Dear colleague,

Replacing the steady coverage of molecular NH₃ by its adsorption equilibrium value makes a relative error equal to the reaction rate constant divided by the sum of the adsorption and desorption rates. Fast desorption makes this error small, and so does fast adsorption. Below I derive the result, its limits and its crossovers, and then put in numbers for a model of NH₃ held on Si(1 0 0) before dissociation.

1. Premises and the result

Let θ be the fraction of adsorption sites that hold an intact molecule. The sites are equivalent, each takes one molecule, and the rate constants do not depend on θ. Three steps act:

adsorption on a free site, rate A = k_a p
desorption of a held molecule, rate constant D = k_d
reaction of a held molecule, rate constant R = k_r

Here p is the constant gas pressure, and A, D and R are positive. The reaction is irreversible and site-freeing: its fragments leave the site, which can then adsorb again. Section 7 replaces this last premise. The balance is

dθ/dt = A(1 − θ) − (D + R)θ.

Setting the left side to zero gives the steady coverage. Dropping R as well gives the quasi-equilibrium coverage:

θ_SS = A/(A + D + R),  θ_QE = A/(A + D).

I define the relative error with the steady coverage as reference. Dividing the two expressions,

ε = θ_QE/θ_SS − 1 = (A + D + R)/(A + D) − 1 = R/(A + D) = k_r/(k_a p + k_d).

The error is positive, so quasi-equilibrium overstates the coverage. It overstates the reaction rate per site, k_r θ, by the same fraction.

With the reaction switched off, a disturbed coverage relaxes as exp[−(A + D)t]. Thus ε is k_r times the equilibration time 1/(A + D). Adsorption and desorption both shorten that time, which is why either can protect the approximation.

2. Dimensional analysis

A, D and R all have the dimension 1/time. Three quantities with one dimension leave two independent groups, for which I take

α = k_a p/k_d and ρ = k_r/k_d.

Then θ_QE = α/(1 + α) and ε = ρ/(1 + α). Multiplying all three rates by a common factor changes the time scale but leaves both coverages and ε unchanged.

The local power laws follow by differentiating ln ε = ln R − ln(A + D):

∂ln ε/∂ln p = −θ_QE
∂ln ε/∂ln k_d = −(1 − θ_QE)
∂ln ε/∂ln k_r = 1

The three exponents add to zero, as they must for a dimensionless function of three rates. The first says that pressure reduces the error most effectively on a nearly full surface, and the second that desorption does so on a nearly empty one.

3. Small and large regimes

Low pressure or fast desorption, A ≪ D. Expanding 1/(A + D) in A/D gives

ε = (k_r/k_d)[1 − k_a p/k_d + …].

The leading error does not depend on pressure. Lowering p further cannot repair a poor ratio k_r/k_d.

High pressure or slow desorption, A ≫ D. Expanding in D/A gives

ε = [k_r/(k_a p)][1 − k_d/(k_a p) + …].

Here the error falls as 1/p, and its leading term does not contain k_d. It stays finite even as k_d → 0.

Slow reaction, R ≪ A + D. Since θ_SS = θ_QE/(1 + ε),

θ_SS = θ_QE(1 − ε + ε² − …).

Fast reaction, R ≫ A + D. Expanding in (A + D)/R gives

θ_SS = (k_a p/k_r)[1 − (k_a p + k_d)/k_r + …].

The true rate k_r θ_SS then tends to k_a p, the supply from the gas. The quasi-equilibrium rate k_r θ_QE instead grows in proportion to k_r without bound.

4. Where the crossovers lie

The low- and high-pressure forms cross at k_a p = k_d, where θ_QE = 1/2. There ε = k_r/(2k_d), half of what either leading term gives. Because A + D lies between the larger of A and D and twice that larger rate,

½ min(k_r/k_d, k_r/k_a p) ≤ ε < min(k_r/k_d, k_r/k_a p).

So k_d ≫ k_r is sufficient for a small error but not necessary, since k_a p ≫ k_r also suffices. The necessary and sufficient condition is k_a p + k_d ≫ k_r.

For a chosen tolerance δ, the condition ε ≤ δ becomes

k_a p ≥ k_r/δ − k_d.

If k_r/k_d ≤ δ, every pressure meets it. Otherwise it sets a minimum pressure. With δ = 1 it marks the point where θ_QE is twice θ_SS.

The absolute error Δ = θ_QE − θ_SS behaves differently:

Δ = AR/[(A + D)(A + D + R)].

It vanishes at both ends of the pressure range. Setting ∂ln Δ/∂A = 0 gives A² = D(D + R), and inserting this gives

Δ_max = [√(1 + ρ) − 1]/[√(1 + ρ) + 1].

For small ρ this is ρ/4 − ρ²/8 + …, and for large ρ it is 1 − 2/√ρ + ….

5. What a small coverage error does not guarantee

The free-site fractions are (D + R)/(A + D + R) in the steady state and D/(A + D) in quasi-equilibrium. Their ratio gives

(1 − θ_SS)/(1 − θ_QE) − 1 = (k_r/k_d) θ_SS.

On a nearly full surface this tends to k_r/k_d, however small ε has become. High pressure therefore protects the coverage but not the relative number of free sites. If your signal follows free sites, a nearly full surface does require k_d ≫ k_r.

The steady isotherm also keeps the Langmuir shape, with k_d replaced by k_d + k_r. A good Langmuir fit is therefore no proof of equilibrium. Suppose k_a is known and the fitted sum is read as k_d = ν_d exp(−E_d/k_BT) with known ν_d. The inferred desorption energy is then too low by k_BT ln(1 + ρ).

6. Numbers at 300 K

The kinetic parameters here belong to a model of NH₃ on Si(1 0 0); they are not measured constants of that surface. For an ideal gas with a Maxwell velocity distribution, the flux onto the surface is p/√(2πmk_BT), so

k_a = s/[N√(2πmk_BT)].

I use m = 17.03 amu, an assumed sticking probability on free sites s = 1, and an assumed site density N = 3 × 10¹⁴ cm⁻². For the other two steps, k_i = ν_i exp(−E_i/k_BT), with these assumed values:

desorption: ν_d = 1 × 10¹³ s⁻¹, E_d = 0.9 eV
reaction: ν_r = 1 × 10¹² s⁻¹, E_r = 0.8 eV

At p = 1 × 10⁻⁴ Pa the model gives

k_a p = 1.23 s⁻¹
k_d = 0.00760 s⁻¹
k_r = 0.0364 s⁻¹

Desorption is slower than reaction, with ρ = 4.79. Yet ε = 0.0294, because adsorption refills the sites quickly. The free-site fraction, by contrast, exceeds its quasi-equilibrium value by the relative amount 4.62. Starting from an empty surface, the coverage approaches its steady value with time constant 1/(A + D + R) = 0.786 s.

The pressure scan reads as follows; the last column is the relative free-site deviation from section 5.

p (Pa) | θ_SS | ε | free-site deviation
1 × 10⁻⁷ | 0.0272 | 4.12 | 0.130
1 × 10⁻⁶ | 0.218 | 1.83 | 1.05
1 × 10⁻⁵ | 0.737 | 0.279 | 3.52
1 × 10⁻⁴ | 0.965 | 0.0294 | 4.62
0.001 | 0.996 | 0.00296 | 4.77

The crossovers of section 4 lie at these pressures:

k_a p = k_d: 6.18 × 10⁻⁷ Pa
largest absolute error, Δ_max = 0.413: 1.49 × 10⁻⁶ Pa
ε = 1: 2.34 × 10⁻⁶ Pa
ε = 0.01: 2.95 × 10⁻⁴ Pa

At what pressure does adsorption begin to protect the coverage approximation? The plot shows ε against p at 300 K, with k_a, k_d and k_r held at the model's values, together with the leading terms for low and high pressure. The error leaves its plateau around k_a p = k_d, where it is half of either leading term, and at higher pressure it approaches the 1/p line.

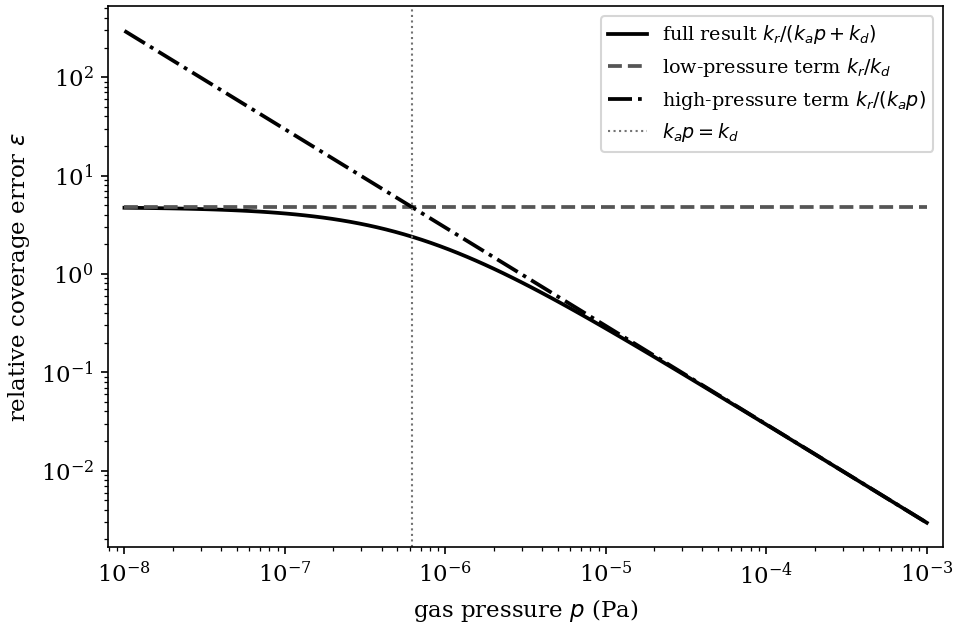

Reading the isotherm as an equilibrium one would lower the inferred desorption energy by 45.4 meV.

Temperature brings a further crossover. Keep p, s, N, the prefactors and the energies fixed, and let gas and surface share the temperature T. Then k_a varies as T^(−1/2), and differentiating ln ε gives the apparent activation energy

E_ε = −d ln ε/d(1/k_BT) = E_r − (1 − θ_QE)E_d + θ_QE k_BT/2.

On a nearly full surface this is close to E_r + k_BT/2, so heating raises the error even though it speeds desorption. On a surface so nearly empty that θ_QE(E_d + k_BT/2) is small compared with |E_r − E_d|, it is close to E_r − E_d. If E_r ≥ E_d, E_ε is positive and heating raises the error at every temperature. If E_r < E_d, the error is stationary where

θ_QE = (E_d − E_r)/(E_d + k_BT/2).

At p = 1 × 10⁻⁴ Pa the model has a maximum of this kind at 376 K, where ε = 1.94. This exceeds the value at 300 K. Moderate heating to favour desorption would therefore make the coverage approximation worse here.

7. If the fragments keep the site

Suppose instead that dissociation leaves the site permanently blocked. Let n₀ be the fraction of free sites and n₁ the fraction holding intact NH₃:

dn₀/dt = −A n₀ + D n₁,  dn₁/dt = A n₀ − (D + R)n₁.

The useful coverage is now u = n₁/(n₀ + n₁), the occupied share of the unblocked sites. Differentiating this ratio gives

du/dt = A(1 − u) − Du − Ru(1 − u).

The right side is A > 0 at u = 0 and −D < 0 at u = 1. Being quadratic in u, it has one root between them, and u approaches that root while the unblocked stock shrinks:

u = A/{(A + D + R)/2 + √[(A + D + R)²/4 − AR]}.

Rearranging the stationary condition as A − (A + D)u = Ru(1 − u) and dividing by (A + D)u gives

θ_QE/u − 1 = [k_r/(k_a p + k_d)](1 − u).

The site-freeing error is thus an upper bound for the site-blocking one. The extra factor 1 − u arises because a reaction event now removes the site along with the molecule, instead of adding a free site to the unblocked stock. With the same rate constants at 1 × 10⁻⁴ Pa and 300 K, the error drops from 0.0294 to 1.86 × 10⁻⁴.

For your measurement, the first comparison to make is therefore k_r against k_a p + k_d. The second is k_r against k_d, if free sites enter the signal. Whether the fragments release the site then decides between ε and ε(1 − u).